Photoacid-generator count noise and incipient clustering

1. Model and result

The resist film is a binary mixture of photoacid generator (a) and polymer (p). Volume is divided into sites of volume v. A generator molecule, counted as one neutral unit, fills Nₐ sites, and a chain fills Nₚ sites. The part of a molecule that fills one site is a segment. The mixture is incompressible, so the local volume fractions obey φₐ + φₚ = 1. The mean of φₐ is φ, and the mean number density of generators is ρ = φ/(Nₐv).

The energy of mixing is

E = (kT/v) χ ∫ φₐ φₚ d³r,   (1)

with k the Boltzmann constant and T the temperature. The parameter χ is defined per site, and χ > 0 favours like neighbours. The film is homogeneous and in equilibrium, either stable or metastable. For a glassy film the premise is that the molecular positions were frozen in from such a state, and χ belongs to that state.

A voxel is a cube of edge L and volume V = L³, with M = V/v sites. It holds n generator centres, with mean

n̄ = ρV = Mφ/Nₐ.   (2)

Define the Fano factor F_L = Var(n)/n̄, which is 1 for a Poisson count. Let F be its limit for a voxel much larger than the correlation length. The result to be derived is

F = 1/[1 + Nₐφ/(Nₚ(1−φ)) − 2χNₐφ] = 1/(1 + A − B),   (3)

where A = Nₐφ/(Nₚ(1−φ)) and B = 2χNₐφ.

The term A lowers the noise, and the term B raises it for χ > 0. The count is noisier than a Poisson count when B > A, that is when χ exceeds

χ₀ = 1/(2Nₚ(1−φ)).

The denominator of (3) vanishes at

χₛ = 1/(2Nₐφ) + 1/(2Nₚ(1−φ)),   (4)

so that F = 1/[2Nₐφ(χₛ − χ)]. Both derivations take χ < χₛ.

2. Route 1: the count distribution from the free energy

The method is to find the probability of each count from the free energy needed to produce it, and then to take the variance of that distribution.

Step 1. Free energy.

The Flory–Huggins free energy of mixing per site, in units of kT, is

f(φ) = (φ/Nₐ) ln φ + ((1−φ)/Nₚ) ln(1−φ) + χφ(1−φ).   (5)

Its derivatives are

f′ = (ln φ + 1)/Nₐ − (ln(1−φ) + 1)/Nₚ + χ(1−2φ),

f″ = 1/(Nₐφ) + 1/(Nₚ(1−φ)) − 2χ,   (6)

f‴ = −1/(Nₐφ²) + 1/(Nₚ(1−φ)²).

The spinodal is defined by f″ = 0. By (6) it lies at χ = χₛ.

Step 2. Exchange with the rest of the film.

Let the voxel have composition φ + y, so that

n = M(φ + y)/Nₐ.   (7)

The rest of the film has Mᵣ sites. Generator is conserved, so the composition there is φ − My/Mᵣ. Keep the terms of the free energy that are proportional to volume, which makes the two parts additive. The cost of the fluctuation, in units of kT, is

W(y) = M[f(φ+y) − f(φ)] + Mᵣ[f(φ − My/Mᵣ) − f(φ)].

The terms linear in y cancel, and the curvature at y = 0 is

W″(0) = M f″(φ)(1 + M/Mᵣ).   (8)

Now let Mᵣ → ∞ at fixed M. The second part of W tends to −My f′(φ), and

W = M D(y),   D(y) = f(φ+y) − f(φ) − y f′(φ).   (9)

D is the height of the curve f above its tangent at φ.

Step 3. Probability.

The Boltzmann weight of a count is

P(n) ∝ exp[−M D(y)].

For f″ > 0 the point y = 0 is a local minimum of D. In a stable film it is the global minimum. In a metastable film the distribution is restricted, by premise, to the well around y = 0.

Step 4. Large voxel.

Expand D = f″y²/2 + f‴y³/6 + … and put y = σt with σ² = 1/(Mf″). Then

M D = t²/2 + f‴t³/(6 √M (f″)^(3/2)) + …

The term of order j in t carries the factor M^(1−j/2). As M → ∞ at fixed f″, all terms beyond the quadratic one vanish (Laplace's method). The size of the cubic term at one standard deviation is

ε = |f‴|/(6 √M (f″)^(3/2)).   (10)

Successive counts are Nₐ/M apart in y, while σ falls as 1/√M. The sum over n therefore becomes an integral over t with weight exp(−t²/2). This gives ⟨t⟩ = 0 and ⟨t²⟩ = 1, so

⟨y²⟩ = 1/(Mf″).

Step 5. Back to the count.

By (7),

Var(n) = (M/Nₐ)² ⟨y²⟩ = M/(Nₐ²f″).

Divide by n̄ = Mφ/Nₐ and insert (6):

F = 1/(Nₐφf″) = 1/[1 + Nₐφ/(Nₚ(1−φ)) − 2χNₐφ].

This is (3). For a finite film, (8) multiplies the variance by Mᵣ/(M + Mᵣ), which is the fraction of the film outside the voxel.

Check. For Nₐ = Nₚ = 1 and χ = 0, each site holds a generator independently with probability φ. The count is binomial, with mean Mφ and variance Mφ(1−φ). Equation (3) gives 1/[1 + φ/(1−φ)] = 1 − φ, the same ratio.

3. Route 2: the correlation function from linear response

The method is to find how the generator density responds to a weak field, convert the response to a correlation function, and integrate that over the voxel. The free energy (5) is not used.

Step 1. Response equals correlation.

Let ν(r) be the density of generator centres, a sum of delta functions with mean ρ. Define the correlation function C and the structure factor S by

⟨δν(r) δν(r′)⟩ = ρ C(r − r′),   S(q) = ∫ C(r) exp(−iq·r) d³r,

where δν = ν − ρ. The film is isotropic, so C and S depend on the magnitudes of their arguments.

Add the energy −kT ∫ h(r) ν(r) d³r, with h a weak field. Each configuration gains the weight exp(∫ hν d³r). Expanding the normalised average to first order in h gives the change of the mean density,

δρ(r) = ρ ∫ C(r − r′) h(r′) d³r′.

For a field of a single wave vector q the amplitudes obey

δρ = ρ S(q) h.   (11)

The same argument holds for any density and the field coupled to it. Below, h, δρ and the other perturbations are amplitudes at one q.

Step 2. Molecules without interactions.

Take as reference an open system of independent molecules. Different molecules are uncorrelated, so every correlation is one within a molecule. Let a generator segment feel the potential kT uₐ and a chain segment the potential kT uₚ.

Model the generator as a rigid Gaussian cloud of Nₐ segments with root-mean-square radius a. Its normalised Fourier amplitude is

w(q) = exp(−q²a²/6).

Its centre feels the net field h − Nₐwuₐ. Independent centres have C(r) = δ(r) and S = 1, so (11) gives

δρ = ρ(h − Nₐwuₐ).   (12)

Each centre carries the volume Nₐv, spread with the same amplitude w:

δφₐ = Nₐv w δρ.   (13)

Model the polymer as a continuous Gaussian chain with segment length b and squared radius of gyration R² = Nₚb²/6. Two points separated by a fraction s of the contour have mean square distance Nₚb²s. The mean of their phase factor is exp(−zs), with z = q²R². The separation s has probability density 2(1−s), so the average over all pairs is

g(q) = 2 ∫₀¹ (1−s) exp(−zs) ds = 2(exp(−z) − 1 + z)/z².

This Debye function obeys 0 < g ≤ 1, and g = 1 − z/3 + … at small z.

There are (1−φ)/(Nₚv) chains per unit volume, and each contributes Nₚ²g to the correlation of the segment number density. Multiply the response of that density by v to obtain a volume fraction:

δφₚ = −(1−φ)Nₚ g uₚ.   (14)

Step 3. Self-consistent potentials.

Assume that the interacting molecules respond as the independent ones do, but to potentials that include the mean effect of their neighbours. This closure is the random-phase approximation. By (1), a segment of either kind has the energy kTχ times the local fraction of the other kind. Incompressibility adds a pressure-like potential p, equal for both kinds because their segments have equal volume:

uₐ = χ δφₚ + p,   uₚ = χ δφₐ + p.   (15)

The value of p is fixed by δφₐ + δφₚ = 0.

Step 4. Solution.

Put δφₚ = −δφₐ in (14):

uₚ = δφₐ/((1−φ)Nₚg).

Subtract the two equations (15) to remove p:

uₐ = uₚ − 2χ δφₐ = [1/((1−φ)Nₚg) − 2χ] δφₐ.

Insert this and (13) in (12), and use ρNₐ²v = Nₐφ:

δρ = ρh − w²(A/g − B) δρ.

Comparison with (11) gives

S(q) = 1/[1 + w²(A/g − B)].   (16)

Since g ≤ 1 and 0 < w² ≤ 1,

1/S ≥ (1 − w²) + w²(1 + A − B).   (17)

The right side is a weighted mean of 1 and 1 + A − B, and both are positive for χ < χₛ. Hence S is positive and bounded.

Step 5. Integration over the voxel.

The count is the integral of ν over the cube. Its variance is the double integral of ρC(r − r′) over the cube. At fixed separation r = (r₁, r₂, r₃), the remaining integral is the overlap volume VΩ(r) of the cube with its shifted copy:

Ω(r) = (1 − |r₁|/L)(1 − |r₂|/L)(1 − |r₃|/L)

if all |rᵢ| < L, and Ω = 0 otherwise. Division by n̄ = ρV gives

F_L = ∫ C(r) Ω(r) d³r = ∫ S(q) K(q) d³q/(2π)³.   (18)

Here K is the Fourier transform of Ω,

K(q) = V ∏ᵢ [sin(qᵢL/2)/(qᵢL/2)]².

K is non-negative, and its integral with the measure d³q/(2π)³ is Ω(0) = 1. So F_L is a weighted mean of S.

Substitute q = κ/L. The weight becomes independent of L, and S(κ/L) tends to S(0) at each κ. Since S is bounded, dominated convergence gives F_L → S(0) as L → ∞. With w(0) = g(0) = 1,

F = S(0) = 1/(1 + A − B).

This is (3) again.

Step 6. Link to clustering.

Separate the self term by writing C(r) = δ(r) + ρ[G(r) − 1], where G is the pair distribution function of the centres. Then

F − 1 = ρ ∫ [G(r) − 1] d³r.

Thus F − 1 is the mean excess number of other generators around a given one, relative to random placement. A value F > 1 measures clustering within a film that is still a single phase.

Step 7. Finite voxel.

Expand (16) at small q, using w² = 1 − q²a²/3 + … and 1/g = 1 + q²R²/3 + …:

S = F(1 − q²ξ² + …),   ξ² = [F(AR² + a²) − a²]/3.   (19)

This defines the correlation length ξ. The expression for ξ² is positive for F ≥ 1.

Averages over the direction of r give ⟨|r₁|⟩ = r/2, ⟨|r₁r₂|⟩ = 2r²/(3π) and ⟨|r₁r₂r₃|⟩ = r³/(4π). For r < L the direction average of Ω is therefore

1 − 3r/(2L) + 2r²/(πL²) − r³/(4πL³).

The function S − 1 is smooth and falls off as a Gaussian times a power, so all moments of C are finite. They follow from

S(q) = ∫ C(r) [sin(qr)/(qr)] d³r.

The q² term gives ∫ r²C d³r = 6Fξ². The identity ∫₀^∞ [1 − sin(qr)/(qr)] dq/q² = πr/4 gives ∫ rC d³r = 2Fℓ, with the length

ℓ = (2/π) ∫₀^∞ [1 − S(q)/F] dq/q².   (20)

Insert these moments in the first form of (18):

F_L = F[1 − 3ℓ/L + (12/π)ξ²/L² + O(L⁻³)].   (21)

The leading correction scales as the surface-to-volume ratio of the voxel. It comes from correlated pairs that the voxel faces cut apart.

4. What each route assumes

Shared premises:

• There are two components with fixed segment volumes, and the mixture is incompressible. The generator moves independently of the chains and is not bonded to them.

• The interaction is the local energy (1), with χ independent of composition.

• The positions sample a homogeneous equilibrium state with χ < χₛ.

• The voxel lies in the bulk and is a small part of the film. Film surfaces and composition gradients are absent from the model.

Route 1 assumes in addition:

• The entropy of mixing has the Flory–Huggins form in (5).

• The free energies of the voxel and its surroundings add. Terms proportional to the voxel surface are dropped, including those from molecules that cross it.

• The count is large and the well is quadratic over the range sampled, which requires ε ≪ 1.

No molecular shape enters this route. It gives the large-voxel distribution of the count and the measure ε of its departure from a Gaussian. It contains no correlation length, so it gives no scale for the surface terms that it drops.

Route 2 assumes in addition:

• The molecules respond as independent ones to the mean potentials (15). This closure couples no wave to another, so the route has no counterpart of ε.

• The generator is a Gaussian cloud and the polymer a Gaussian chain. These shapes set ξ and ℓ. They drop out of (3), since any normalised shape has w(0) = g(0) = 1.

• The voxel obeys L ≫ ξ and L ≫ |ℓ|, so that (21) reduces to F.

The relations (11) and (18) hold without the closure. The approximation enters through the form (16) of S.

The two routes agree because the inverse responses of independent molecules at q = 0, namely 1/(Nₐφ) and 1/(Nₚ(1−φ)), equal the two entropy terms of f″. Both routes treat (1) in mean field, so their agreement does not test that premise.

By (19), ξ grows as (χₛ − χ)^(−1/2) near the spinodal. By (10), ε grows as (χₛ − χ)^(−3/2), provided f‴ ≠ 0. At fixed L the premise L ≫ ξ thus fails before χ reaches χₛ, and for f‴ ≠ 0 so does the premise ε ≪ 1.

At χ = χₛ itself, (16) behaves as 3/[(AR² + a²)q²] at small q, and (17) keeps it bounded away from q = 0. This singularity is integrable in three dimensions and K ≤ V, so (18) stays finite at fixed L.

Stability sets a further limit. Evaluate (9) at y = 1 − φ, which is pure generator, where f = 0:

D(1−φ) = −[(ln φ)/Nₐ + (1−φ)(1/Nₐ − 1/Nₚ) + χ(1−φ)²].

This is negative when χ exceeds

χₘ = −[(ln φ)/Nₐ + (1−φ)(1/Nₐ − 1/Nₚ)]/(1−φ)².   (22)

Splitting off pure generator then lowers the free energy. For χₘ < χ < χₛ the homogeneous film is metastable, and (3) rests on the premise that it has not demixed.

5. A model EUV resist

Take 20 vol% generator and a voxel of edge L = 10 nm. The assumed parameters are v = 0.1 nm³, Nₐ = 5, Nₚ = 100, b = 0.7 nm and a = 0.6 nm, together with the assumed values χ = 0, 0.1, 0.25, 0.4 and 0.45. All results below belong to this model.

The voxel has M = 10000 sites and holds n̄ = 400 generators on average. A Poisson count would have a relative standard deviation of 5 %. The chains have R = 2.86 nm, and A = 0.0125. The three thresholds are χ₀ = 0.00625, χₘ = 0.265 and χₛ = 0.5062.

In the table, F comes from (3), and "noise" is the large-voxel relative standard deviation √(F/n̄). The columns ε, ξ and ℓ come from (10), (19) and (20). F_L is (21) through order 1/L².

χ       F       noise (%)     ε       ξ (nm)     ℓ (nm)     F_L
0     0.988     4.97     0.0082     0.18     0.064     0.970
0.1     1.23     5.55     0.011     0.26     0.15     1.18
0.25     1.95     6.98     0.023     0.42     0.34     1.76
0.4     4.71     10.8     0.085     0.78     0.74     3.77
0.45     8.89     14.9     0.22     1.1     1.1     6.39

At χ = 0 the count is quieter than a Poisson count. At χ = 0.25 the large-voxel variance is 1.95 times the Poisson value, and the finite voxel lowers it by 9.6 %. At χ = 0.45 the finite voxel lowers it by 28 %.

The last two rows have χ > χₘ and describe metastable films. F increases with χ, so a stable film of this composition has F no larger than its value at χₘ, which is 2.08.

On approach to the spinodal, ε reaches 1 at F = 24, and ξ reaches L at F = 650. In this voxel the premise ε ≪ 1 therefore fails before ξ has grown to the voxel size.

Finally, let exposure convert each generator to one acid independently, with a fixed probability η. At given n the acid count m is binomial, with mean ηn and variance η(1−η)n. The law of total variance gives

Var(m) = η(1−η)n̄ + η² Var(n).

Division by the mean ηn̄ gives

Var(m)/⟨m⟩ = 1 + η(F_L − 1).

The acid count inherits the fraction η of the generator's excess Fano factor. For an assumed η = 0.3 and χ = 0.25, its variance-to-mean ratio in this voxel is 1.23.

The plot below shows F from (3), F_L from (21) and the acid ratio 1 + η(F_L − 1) against χ, for 20 vol% generator, L = 10 nm and η = 0.3, with the other parameters as above. All three start just below the Poisson value at χ = 0 and rise with χ; F reaches 2.08 at χₘ and climbs steeply in the metastable range, to 8.89 at χ = 0.45. The finite voxel falls further below F as the correlation length grows, and the acid count keeps only the fraction η of the excess F_L − 1.

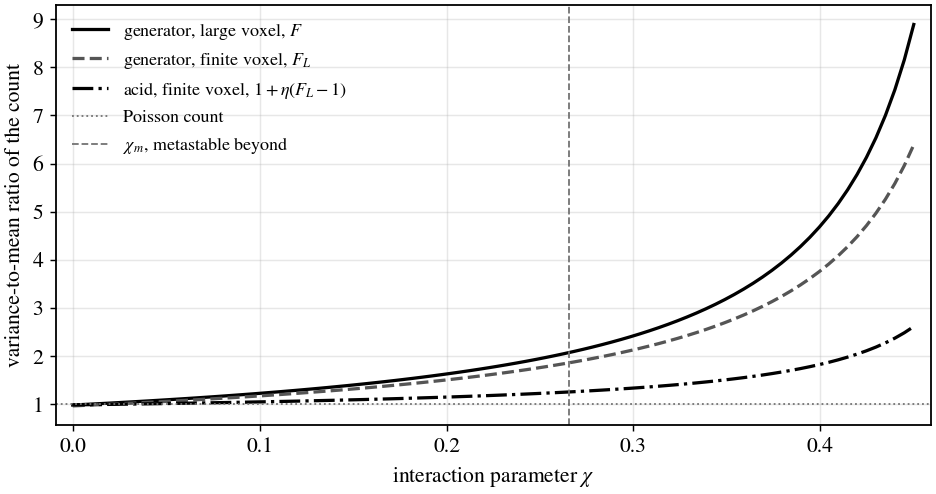

